## Does the bore change the critical ionisation for phase-matched harmonics?

**Question.** I am generating high harmonics of a 1300 nm driver in helium inside a hollow guide. With the geometric phase neglected, I have the critical ionised fraction

$$x_c=\frac{1}{1+N r_e\lambda^2/(2\pi\,\Delta n)} .$$

Here $N$ is the atom density before ionisation, $r_e$ the classical electron radius, $\lambda$ the vacuum wavelength of the driver, and $\Delta n$ the neutral gas's index at the driver minus that at the harmonic, at density $N$. Where does the neglected phase enter, and how far does it move $x_c$?

**Answer.** It enters through the driver's axial wavenumber. Confinement lowers that wavenumber, as free electrons do, so less ionisation is needed for matching.

**Premises.** A fraction $x$ of the atoms is singly ionised. The ions' bound response and the electrons' response at the harmonic are dropped. The driver is a lossless mode of constant intensity, so the atomic dipole phase is constant along the axis. The harmonic is an axial plane wave.

**The driver.** Let $k_0=2\pi/\lambda$, and let $\delta_1,\delta_q$ be the neutral gas's index minus one at the driver and at harmonic $q$, so $\Delta n=\delta_1-\delta_q$. To first order, the driver's index is

$$n_1=1+(1-x)\delta_1-x\eta,\qquad \eta=\frac{N r_e\lambda^2}{2\pi}.$$

Take a scalar field $J_0(ur/a)$ that vanishes at the wall $r=a$, with $u=$ 2.405 the first zero of $J_0$. Its transverse wavenumber is $u/a$, hence

$$\beta_1=\sqrt{n_1^2k_0^2-u^2/a^2}\simeq k_0(n_1-g),\qquad g=\frac{u^2\lambda^2}{8\pi^2a^2}.$$

Setting $g=0$ is the assumption behind your formula.

**The correction.** With $k_q=qk_0[1+(1-x)\delta_q]$, the mismatch is

$$\Delta k=k_q-q\beta_1=-qk_0\left[(1-x)\Delta n-x\eta-g\right].$$

Setting it to zero gives

$$x_g=\frac{\Delta n-g}{\Delta n+\eta}=x_c\left(1-\frac{g}{\Delta n}\right).$$

For independent atoms $\Delta n\propto N$. Then $x_c$ does not depend on density, while the relative correction scales as $1/(Na^2)$. Matching with $x\ge 0$ requires $g\le\Delta n$, which sets a minimum density $N_{\min}=Ng/\Delta n$.

**Size for your driver.** Take $N=$ 10²⁶ m⁻³, and assume a model helium gas with $\Delta n=$ 1.2 × 10⁻⁴ at that density and a bore radius $a=$ 0.1 mm. Then:

| Quantity | Model value |
|---|---|
| $g$ | 1.24 × 10⁻⁵ |
| $x_c$, geometry neglected | 0.158 % |
| $x_g$, geometry included | 0.142 % |
| relative reduction $g/\Delta n$ | 10.3 % |
| $N_{\min}$ | 1.03 × 10²⁵ m⁻³ |

The absolute shift is 0.0163 percentage points.

The bore radius $a$ is varied in the plot, with the driver at 1300 nm, $N=$ 10²⁶ m⁻³ and $\Delta n=$ 1.2 × 10⁻⁴ held fixed. In wide bores $x_g$ approaches the constant $x_c$, while in narrow ones it falls steeply towards zero as $g$ approaches $\Delta n$.

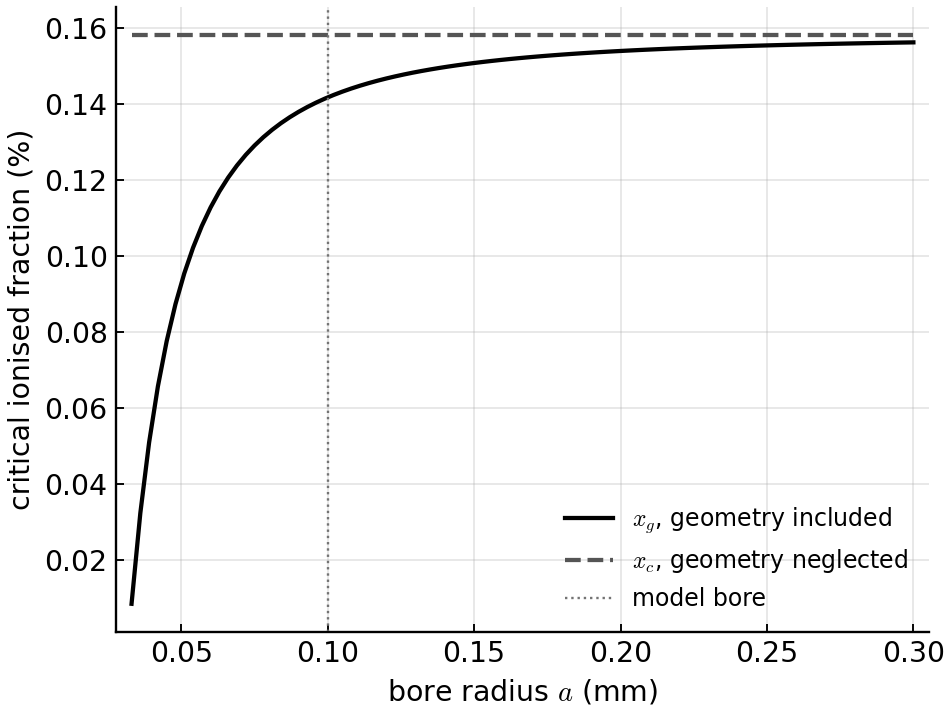

To see what this shift does, hold the gas at the uncorrected $x_c$. The neutral and electron terms cancel, leaving $\Delta k=qk_0g$. Contributions to the harmonic from two points separated by

$$L=\frac{\pi}{\Delta k}=\frac{\lambda}{2qg}$$

are then opposite in phase. For $q=$ 97, a harmonic wavelength of 13.4 nm, this model gives $L=$ 0.541 mm. In a guide longer than $L$, the target should therefore be $x_g$, not $x_c$.